# Inverse-time afterpulsing from a continuous band of traps: comments in the margin

**The statement under comment.** An avalanche at time $t=0$ leaves carriers in traps whose depths $E$ fill the interval from $E_s$ (shallow) to $E_d$ (deep). The filled traps have a uniform density $g$ per unit energy, and a trap of depth $E$ emits at the rate $r(E)=f\,e^{-E/kT}$. The number of carriers released per unit time is then

$$R(t)=\frac{g\,kT}{t}\left[e^{-r_1t}-e^{-r_2t}\right],\qquad r_1=f e^{-E_d/kT},\quad r_2=f e^{-E_s/kT}. \tag{1}$$

Well inside the interval $1/r_2\ll t\ll 1/r_1$ it follows $R\approx g\,kT/t$.

## Comments on the premises

**On "density $g$".** The quantity $g$ counts traps that are *filled* at $t=0$, in the whole device, per unit energy. Its unit is an inverse energy, and $g\,kT$ is a pure number. If the density of all traps is $D(E)$ and the avalanche fills a fraction $F(E)$ of them, then $g=D(E)F(E)$. The premise is that this product is constant between $E_s$ and $E_d$ and zero outside.

**On "emits at the rate $r$".** Four premises are contained in these words:

1. Each filled trap holds one carrier and emits it independently of the other traps.
2. The prefactor $f$ is the same for all depths.
3. The temperature and the emission rates stay constant in time, also when the bias is lowered after the avalanche and raised again.
4. A released carrier is not captured again, and no new avalanche refills the traps during the time considered.

**On "slowest" and "fastest".** The rate $r(E)$ falls as $E$ grows. The slowest rate $r_1$ therefore belongs to the deepest traps and the fastest rate $r_2$ to the shallowest. Their ratio follows from the width of the band:

$$\ln\frac{r_2}{r_1}=\frac{E_d-E_s}{kT}. \tag{2}$$

The prefactor $f$ has dropped out. Together with the depth of the band in units of $kT$, it sets where the interval from $1/r_2$ to $1/r_1$ lies on the time axis, while the band width in units of $kT$ sets how long it is on a logarithmic scale.

## Comments on the derivation

**One trap first.** Let $P(t)$ be the probability that a trap filled at $t=0$ is still filled at $t$. A constant emission rate means $dP/dt=-rP$ with $P(0)=1$, so $P=e^{-rt}$. The probability of emission per unit time is $-dP/dt=r\,e^{-rt}$. The factor $r$ in front matters: a slow trap keeps its carrier for long, and for the same reason contributes little current at any one moment.

**Then the band.** The interval $dE$ contains $g\,dE$ filled traps on average. Expectations add, so

$$R(t)=\int_{E_s}^{E_d} g\,r(E)\,e^{-r(E)t}\,dE. \tag{3}$$

**The change of variable, with its sign.** From $r=fe^{-E/kT}$ follows $dr=-(r/kT)\,dE$, hence $dE=-kT\,dr/r$. The lower limit $E_s$ becomes $r_2$ and the upper limit $E_d$ becomes $r_1$. The minus sign exchanges the limits back into ascending order:

$$R(t)=-g\,kT\int_{r_2}^{r_1}\frac{r\,e^{-rt}}{r}\,dr=g\,kT\int_{r_1}^{r_2}e^{-rt}\,dr. \tag{4}$$

The emission factor $r$ and the Jacobian $1/r$ cancel. This cancellation is the origin of the inverse-time law. The remaining integral has the antiderivative $-e^{-rt}/t$, and inserting the limits gives equation (1).

**What "uniform" contributes.** A density uniform in energy is not uniform in rate. It equals $g\,kT/r$ per unit rate, which is the constant $g\,kT$ per unit of $\ln r$. To see the effect of another distribution, replace $g$ by $g_0e^{-E/w}$ with a positive energy $w$, and let the band extend so far that $r_1\to0$ and $r_2\to\infty$. Since $e^{-E/kT}=r/f$, the new factor is $e^{-E/w}=(r/f)^{\alpha}$ with $\alpha=kT/w$. Equation (4) becomes

$$R(t)=g_0kT f^{-\alpha}\int_0^\infty r^{\alpha}e^{-rt}\,dr=\frac{g_0kT\,\Gamma(1+\alpha)}{f^{\alpha}\,t^{1+\alpha}}.$$

A density that falls with depth thus makes the decay steeper than $1/t$. The exponent returns to one as $w\to\infty$, which is the uniform case. For $w=kT$ the traps are uniform in rate, and the decay goes as $1/t^2$.

## Comments on "follows $g\,kT/t$"

**At short times nothing diverges.** The factor $1/t$ in equation (1) suggests an infinite rate at $t=0$. Expanding the exponentials to first order gives $e^{-r_1t}-e^{-r_2t}=(r_2-r_1)t+\dots$, so

$$R(0)=g\,kT\,(r_2-r_1).$$

The same value follows from equation (4) at $t=0$. The shallowest traps cap the initial rate.

**How near is near?** Write the bracket in equation (1) as $B(t)$. Its shortfall from one is

$$1-B(t)=\left(1-e^{-r_1t}\right)+e^{-r_2t}. \tag{5}$$

Both terms are positive for $t>0$, so the release rate lies below $g\,kT/t$ at every time. The first term counts what is missing because there are no traps deeper than $E_d$, the second what is missing because there are none shallower than $E_s$.

Suppose a relative shortfall of at most $\delta$ is allowed, with $0<\delta<1$. It suffices to give each term the share $\delta/2$. Because $1-e^{-r_1t}\le r_1t$, this is achieved for

$$\frac{\ln(2/\delta)}{r_2}\;\le\;t\;\le\;\frac{\delta}{2r_1}. \tag{6}$$

Such times exist if $r_2/r_1\ge(2/\delta)\ln(2/\delta)$. By equation (2) this is a demand on the band width: $E_d-E_s\ge kT\ln[(2/\delta)\ln(2/\delta)]$.

**The end points themselves.** At $t=1/r_2$ the bracket is $e^{-r_1/r_2}-e^{-1}$, which tends to $1-1/e$, or 0.632, for $r_2/r_1\to\infty$. At $t=1/r_1$ it is $e^{-1}-e^{-r_2/r_1}$, which tends to $1/e$, or 0.368. The times $1/r_2$ and $1/r_1$ therefore mark the bends of the curve. The inverse-time law belongs to the interior.

**The slope on a double logarithmic plot.** Taking the logarithm of equation (1) and differentiating with respect to $\ln t$ gives

$$\frac{d\ln R}{d\ln t}=-1+t\,\frac{r_2e^{-r_2t}-r_1e^{-r_1t}}{e^{-r_1t}-e^{-r_2t}}. \tag{7}$$

The numerator vanishes when $r_2e^{-r_2t}=r_1e^{-r_1t}$, that is, at

$$t_*=\frac{\ln(r_2/r_1)}{r_2-r_1}.$$

There the slope equals $-1$ and $B$ has its maximum. Before $t_*$ the numerator is positive and the curve is flatter than $1/t$; after $t_*$ it is negative and the curve is steeper. Inside the interval (6) the value of $R$ stays within the fraction $\delta$ of $g\,kT/t$ on both sides of $t_*$.

## Comments on the picture behind the formula

**Which traps emit at time $t$?** Define the energy $E_t=kT\ln(ft)$, at which $r(E_t)=1/t$, and measure depth from it by $x=(E-E_t)/kT$. Then $r(E)\,t=e^{-x}$, and the integrand of equation (3) becomes

$$g\,r\,e^{-rt}=\frac{g}{t}\,\varphi(x),\qquad \varphi(x)=e^{-x}\exp\!\left(-e^{-x}\right). \tag{8}$$

The function $\varphi$ is the derivative of $\exp(-e^{-x})$, which rises from 0 to 1. Its integral over all $x$ is therefore 1. Its maximum lies at $x=0$, its mean at Euler's constant $\gamma$, and its variance is $\pi^2/6$.

The picture is a window of fixed shape, a few $kT$ wide, that moves towards deeper traps as $kT\ln(ft)$. Traps much shallower than $E_t$ are empty already; traps much deeper have hardly begun to emit. With $dE=kT\,dx$, a window that lies inside the band collects $(g/t)\,kT$, which is the inverse-time law once more. The factor $kT$ is the energy scale of the window, and the factor $1/t$ is the emission rate of the traps at its maximum.

**How continuous must the band be?** Replace it by levels at spacing $\Delta$, each holding $g\Delta$ filled traps on average, and let the ladder extend without end so that edges play no part. With $d=\Delta/kT$ and $x_0$ the position of one chosen level relative to $E_t$, equation (8) gives

$$R_\Delta(t)=\frac{g\,kT}{t}\;d\sum_{n=-\infty}^{\infty}\varphi(x_0+nd).$$

The function $\varphi$ is smooth and decays at least exponentially on both sides, so Poisson's summation formula applies. It needs the Fourier transform, which the substitution $s=e^{-x}$ turns into a gamma function:

$$\int_{-\infty}^{\infty}\varphi(x)e^{-i\omega x}dx=\int_0^\infty s^{i\omega}e^{-s}ds=\Gamma(1+i\omega).$$

The result is

$$R_\Delta(t)=\frac{g\,kT}{t}\left[1+2\,\mathrm{Re}\sum_{m=1}^{\infty}\Gamma\!\left(1+\frac{2\pi i m}{d}\right)e^{2\pi i m x_0/d}\right]. \tag{9}$$

Since $x_0$ falls by one when $\ln t$ grows by one, the discrete levels add a ripple that is periodic in $\ln t$ with period $d$. From $|\Gamma(1+iy)|^2=\pi y/\sinh\pi y$, the amplitude of its first harmonic, relative to the mean, is

$$2\sqrt{\frac{2\pi^2/d}{\sinh(2\pi^2/d)}}.$$

This is 6.5 × 10⁻⁴ for $\Delta=kT$, 0.064 for $\Delta=2kT$ and 0.53 for $\Delta=4kT$. The word "continuous" thus has a measure: the spacing has to be compared with $kT$.

## Comments on counting carriers

**The total is finite.** The integral of $g\,kT/t$ over all times diverges logarithmically at both ends. Equation (1) has no such defect. Integrating equation (4) over time first, which is permitted because the integrand is positive, gives

$$\int_0^\infty R\,dt=g\,kT\int_{r_1}^{r_2}\frac{dr}{r}=g\,kT\ln\frac{r_2}{r_1}=g\,(E_d-E_s). \tag{10}$$

Every trapped carrier is released once. This checks the prefactor $g\,kT$ independently of the derivation.

**What remains after a hold-off.** A diode kept below breakdown until $t_h$ lets the carriers released before $t_h$ pass without an avalanche. The expected number released later is the integral of equation (1) from $t_h$ to infinity. With $u=r_1t$ in the first term and $u=r_2t$ in the second,

$$M(t_h)=g\,kT\left[\mathcal E(r_1t_h)-\mathcal E(r_2t_h)\right],\qquad \mathcal E(z)=\int_z^\infty\frac{e^{-u}}{u}\,du. \tag{11}$$

For small $z$ the exponential integral obeys $\mathcal E(z)=-\gamma-\ln z+\int_0^z(1-e^{-u})u^{-1}du$, and the last term lies between 0 and $z$. For $r_1t_h\ll1\ll r_2t_h$ this leads to

$$M(t_h)\approx g\left[E_d-E_{t_h}-\gamma\,kT\right]. \tag{12}$$

In this approximation the number remaining equals the number of traps deeper than $E_{t_h}+\gamma\,kT$ that were filled at $t=0$, as if the band had been emptied down to a sharp edge. Each further decade of hold-off within the inverse-time interval removes about $g\,kT\ln10$ carriers, a fixed number and not a fixed fraction.

**From carriers to afterpulses.** A released carrier starts an avalanche with probability $p$ when the diode is armed. To obtain a probability and not just a mean, one more premise is needed: the filled traps are Poisson distributed in energy with mean density $g$. Independent emission times attached to such points form a Poisson process with rate $R(t)$, by the marking and mapping theorems. Keeping each event with probability $p$ leaves a Poisson process with rate $pR(t)$. If the diode is armed from $t_h$ onwards and no other carriers arrive, the probability of at least one afterpulse is

$$P_{\mathrm{ap}}=1-e^{-pM(t_h)}. \tag{13}$$

Refilling by the afterpulse does not enter, since the event "no afterpulse" is decided before any refilling occurs.

**What cooling does.** Keep $f$, $g$ and the band edges fixed and lower $T$. At a fixed time inside the inverse-time interval, $R$ falls in proportion to $T$. The total (10) does not change. The number remaining after $t_h$ can also be written $M=g\int e^{-r(E)t_h}dE$ over the band. For $E>0$ every $r(E)$ falls on cooling, so $M(t_h)$ rises. Cooling lowers the rate in the interior of the interval and lengthens the tail, and at fixed $p$ it raises the afterpulse probability (13).

## A numerical illustration

Take a model avalanche diode of the InGaAs/InP kind at 220 K, with traps from 0.1 to 0.3 eV. Three parameters are assumed: a prefactor $f$ of 10¹² per second, a density $g$ of 10 filled traps per eV after each avalanche, and a trigger probability $p$ of 0.2. The results are those of this model.

The thermal energy is 19.0 meV, so the pure number $g\,kT$ is 0.190. The emission rates and their reciprocals are

- $r_1$ = 1.34 × 10⁵ per second, $1/r_1$ = 7450 ns (deepest traps);
- $r_2$ = 5.12 × 10⁹ per second, $1/r_2$ = 0.195 ns (shallowest traps).

For an allowed shortfall $\delta$ of 0.1, condition (6) gives the interval from 0.585 to 373 ns. Three times show the law at work:

| $t$ in ns | $R$ from (1), per µs | $g\,kT/t$, per µs | ratio $B$ |
|---|---|---|---|
| 10 | 18.9 | 19.0 | 0.999 |
| 100 | 1.87 | 1.90 | 0.987 |
| 1000 | 0.166 | 0.190 | 0.874 |

The first two times lie inside the interval. The third lies beyond it, and there the shortfall exceeds $\delta$ because the band has no traps deeper than $E_d$ that would contribute.

The plot below shows the release rate (1) and the inverse-time law $g\,kT/t$ for this band at 220 K, with $f$ = 10¹² per second and $g$ = 10 per eV. Between the marked times $1/r_2$ and $1/r_1$ the two curves run together over most of the interval. At earlier times the release rate levels off, and at later times it drops away from the straight line.

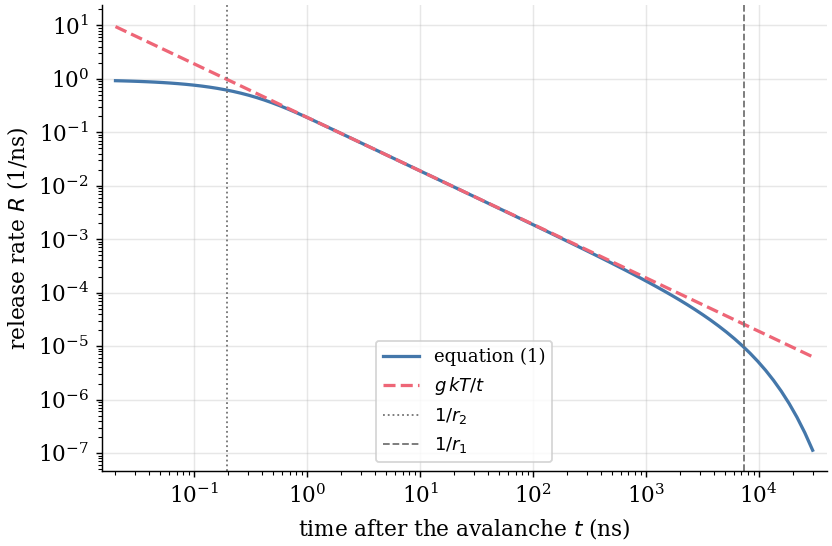

The avalanche leaves 2 trapped carriers on average. After a hold-off of 100 ns, equation (11) leaves 0.710 of them, and the edge picture (12) gives 0.708. The afterpulse probability (13) is 13.2 percent. A hold-off of 1000 ns leaves 0.296 carriers and a probability of 5.75 percent. The decade between the two hold-offs removes 0.414 carriers, while the pure inverse-time law would remove $g\,kT\ln10$, or 0.437.